\section*{Static-fatigue lifetimes of a brittle film: Weibull modulus and area scaling}

\textbf{Claim.} Let the inert strengths of a film follow a two-parameter Weibull law of modulus $m$, and let its cracks grow at a speed proportional to $K^n$ with $n>2$. Under a constant tension far below the inert strength, the lifetimes tend to a Weibull law of modulus $m/(n-2)$. Its characteristic life scales with stressed area $A$ as $A^{-(n-2)/m}$.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item A blanket film of area $A$ carries a uniform uniaxial tension $\sigma$, constant from $t=0$. This is the total stress in the film. No crack grows subcritically before $t=0$.
\item The flaws are surface cracks of depth $a$, normal to the tension and without mutual interaction. Their stress intensity factor is
\begin{equation}
K=Y\sigma\sqrt{a},
\label{eq:K}
\end{equation}
with one constant $Y$ for all flaws and all depths up to instability.
\item A flaw becomes unstable when $K$ reaches the toughness $K_c$. The film fails when its first flaw does.
\item For $K<K_c$, in a constant environment,
\begin{equation}
\frac{da}{dt}=C K^n=v_c\left(\frac{K}{K_c}\right)^n,\qquad v_c=CK_c^n,\qquad n>2.
\label{eq:v}
\end{equation}
The speed $v_c$ is the value of the power law at $K_c$.
\item The inert strength $S$ of a flaw is the tension that makes it unstable without prior growth. The number of flaws with $S\le s$ on area $A$ is Poisson distributed with mean $(A/A_0)(s/S_0)^m$.
\end{enumerate}

The inert strength $S_{\min}$ of the film is that of its weakest flaw. It exceeds $s$ if no flaw has $S\le s$. The Poisson probability of a zero count is the exponential of minus the mean, so
\begin{equation}
P(S_{\min}>s)=\exp\left[-\frac{A}{A_0}\left(\frac{s}{S_0}\right)^m\right].
\label{eq:inert}
\end{equation}
This is the two-parameter Weibull law of modulus $m$. The scale $S_0$ is the characteristic inert strength of the reference area $A_0$.

\subsection*{2. Life of one flaw}

Setting $K=K_c$ in (\ref{eq:K}) gives the initial depth $a_i$ of a flaw of inert strength $S$, and the depth $a_f$ at which it becomes unstable under $\sigma$:
\begin{equation}
a_i=\left(\frac{K_c}{YS}\right)^2,\qquad
a_f=\left(\frac{K_c}{Y\sigma}\right)^2,\qquad
\frac{a_f}{a_i}=\left(\frac{S}{\sigma}\right)^2.
\label{eq:depths}
\end{equation}
Since $K/K_c=\sqrt{a/a_f}$, the growth law (\ref{eq:v}) becomes
\begin{equation}
\frac{da}{dt}=v_c\left(\frac{a}{a_f}\right)^{n/2}.
\end{equation}
For $S>\sigma$, separate the variables and integrate from $a_i$ to $a_f$:
\begin{align}
t_f&=\frac{a_f^{n/2}}{v_c}\int_{a_i}^{a_f}a^{-n/2}\,da\\
&=\frac{2a_f^{n/2}}{(n-2)v_c}\left[a_i^{1-n/2}-a_f^{1-n/2}\right]\\
&=\frac{2a_f}{(n-2)v_c}\left[\left(\frac{a_f}{a_i}\right)^{(n-2)/2}-1\right].
\end{align}
With the depth ratio from (\ref{eq:depths}),
\begin{equation}
t_f=\tau\left[\left(\frac{S}{\sigma}\right)^{n-2}-1\right],\qquad
\tau=\frac{2a_f}{(n-2)v_c}.
\label{eq:tf}
\end{equation}
A flaw with $S\le\sigma$ fails on loading, and its life is zero.

\subsection*{3. Lifetime distribution of the film}

By (\ref{eq:tf}), $t_f$ increases with $S$ for $S>\sigma$. The weakest flaw therefore fails first and sets the film life $T$. Solving $t_f>t$ for the strength gives, for $t\ge0$,
\begin{equation}
T>t\quad\Longleftrightarrow\quad
S_{\min}>\sigma\left(1+\frac{t}{\tau}\right)^{1/(n-2)}.
\end{equation}
Insert this threshold into (\ref{eq:inert}):
\begin{equation}
P(T>t)=\exp\left[-\frac{A}{A_0}\left(\frac{\sigma}{S_0}\right)^m
\left(1+\frac{t}{\tau}\right)^{\beta}\right],\qquad
\beta=\frac{m}{n-2}.
\label{eq:full}
\end{equation}
Define the characteristic inert strength of area $A$ and a time $t_A$ by
\begin{equation}
S_A=S_0\left(\frac{A}{A_0}\right)^{-1/m},\qquad
t_A=\tau\left(\frac{S_A}{\sigma}\right)^{n-2}.
\label{eq:tA}
\end{equation}
Then
\begin{equation}
\frac{A}{A_0}\left(\frac{\sigma}{S_0}\right)^m
=\left(\frac{\sigma}{S_A}\right)^m
=\left(\frac{\tau}{t_A}\right)^\beta,
\end{equation}
and (\ref{eq:full}) takes the form
\begin{equation}
P(T>t)=\exp\left[-\left(\frac{t+\tau}{t_A}\right)^\beta\right],\qquad t\ge0.
\label{eq:shifted}
\end{equation}

\subsection*{4. Limit of low stress}

``Far below the inert strength'' means $\sigma/S_A\to0$. Hold $t/t_A$ fixed. From (\ref{eq:tA}),
\begin{equation}
\frac{\tau}{t_A}=\left(\frac{\sigma}{S_A}\right)^{n-2}\to0,
\end{equation}
because $n>2$. Hence
\begin{equation}
P(T>t)\to\exp\left[-\left(\frac{t}{t_A}\right)^\beta\right],\qquad
\beta=\frac{m}{n-2}.
\label{eq:limit}
\end{equation}
This is a Weibull law of modulus $m/(n-2)$ and characteristic life $t_A$.

\textbf{Error bound for $\beta\le1$.} Put $x=(t/t_A)^\beta$ and $y=[(t+\tau)/t_A]^\beta$. For $y\ge x\ge0$, the slope of $e^{-x}$ has magnitude at most 1, so $0\le e^{-x}-e^{-y}\le y-x$. The function $u^\beta$ is concave and vanishes at $u=0$, hence it is subadditive, and $y-x\le(\tau/t_A)^\beta$. Together,
\begin{equation}
0\le \exp\left[-\left(\frac{t}{t_A}\right)^\beta\right]-P(T>t)
\le\left(\frac{\sigma}{S_A}\right)^m .
\label{eq:bound}
\end{equation}

\textbf{Slope on a Weibull plot.} Differentiating (\ref{eq:shifted}) gives
\begin{equation}
\frac{d\ln[-\ln P(T>t)]}{d\ln t}=\beta\,\frac{t}{t+\tau},
\end{equation}
which tends to $\beta$ for $t\gg\tau$.

\subsection*{5. Area scaling}

The time $\tau$ contains no area. Inserting $S_A$ into $t_A$ gives
\begin{equation}
t_A=\tau\left(\frac{S_0}{\sigma}\right)^{n-2}
\left(\frac{A}{A_0}\right)^{-(n-2)/m}.
\label{eq:area}
\end{equation}
For two areas at the same stress,
\begin{equation}
\frac{t_{A_2}}{t_{A_1}}=\left(\frac{A_2}{A_1}\right)^{-(n-2)/m}
=\left(\frac{A_2}{A_1}\right)^{-1/\beta}.
\end{equation}
The time by which a fraction $p$ of films has failed follows from (\ref{eq:limit}):
\begin{equation}
t_p=t_A\left[-\ln(1-p)\right]^{1/\beta}.
\end{equation}
At fixed $p$ it scales with area as $t_A$ does. So does the mean life of the limiting law. With $w=(t/t_A)^\beta$,
\begin{equation}
\int_0^\infty e^{-(t/t_A)^\beta}dt
=\frac{t_A}{\beta}\int_0^\infty w^{1/\beta-1}e^{-w}\,dw
=t_A\,\Gamma\left(1+\frac1\beta\right).
\end{equation}

\subsection*{6. Illustration: model silica film}

Two blanket films have areas $A_1=A_0$ of 1 cm$^2$ and $A_2$ of 100 cm$^2$. Both are 10000 nm thick and carry a tension $\sigma$ of 500 MPa.

Assumed parameters of the model:
\begin{itemize}
\item Weibull modulus $m$: 12; characteristic inert strength $S_0$: 2500 MPa.
\item Growth exponent $n$: 20; speed $v_c$: 0.01 m/s.
\item Toughness $K_c$: 0.7 MPa\,m$^{1/2}$; geometry factor $Y$: 1.12, constant up to $a_f$.
\end{itemize}

\textbf{Depths and time scale.} Equation (\ref{eq:depths}) gives an initial depth of 62.5 nm for a flaw of strength $S_0$, and a final depth $a_f$ of 1560 nm, which is less than the film thickness. Equation (\ref{eq:tf}) gives $\tau$ as 1.74 × 10⁻⁵ s.

\textbf{Modulus.} The lifetime modulus $\beta=m/(n-2)$ is 0.667.

\textbf{Lives.} Equation (\ref{eq:area}) gives the characteristic lives. The failure probabilities after 3600 s follow from (\ref{eq:full}).

\begin{center}
\begin{tabular}{lll}
Area (cm$^2$) & $t_A$ (s) & Failure probability\\
\hline
1 & 6.62 × 10⁷ & 0.00143\\
100 & 6.62 × 10⁴ & 0.134
\end{tabular}
\end{center}

Enlarging the area by a factor of 100 divides the characteristic life by 1000. For the larger film, the bound (\ref{eq:bound}) limits the error of the Weibull form to 4.10 × 10⁻⁷ in probability. In this model the larger film thus has a characteristic life of 6.62 × 10⁴ s, with lifetime modulus 0.667.

The plot below shows $-\ln P(T>t)$ against time for both films, from the full law (\ref{eq:full}) and its Weibull limit (\ref{eq:limit}), at a tension of 500 MPa and with the model parameters above. Each full curve is flat for $t\ll\tau$ and joins the straight line of slope $\beta$ for $t\gg\tau$. The limiting lines are parallel and reach the value 1 at the characteristic lives, which differ by a factor of 1000.

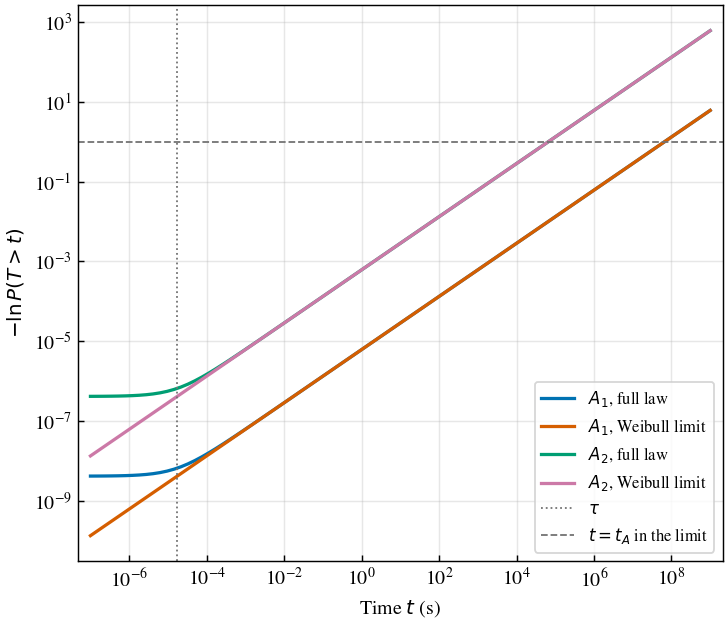

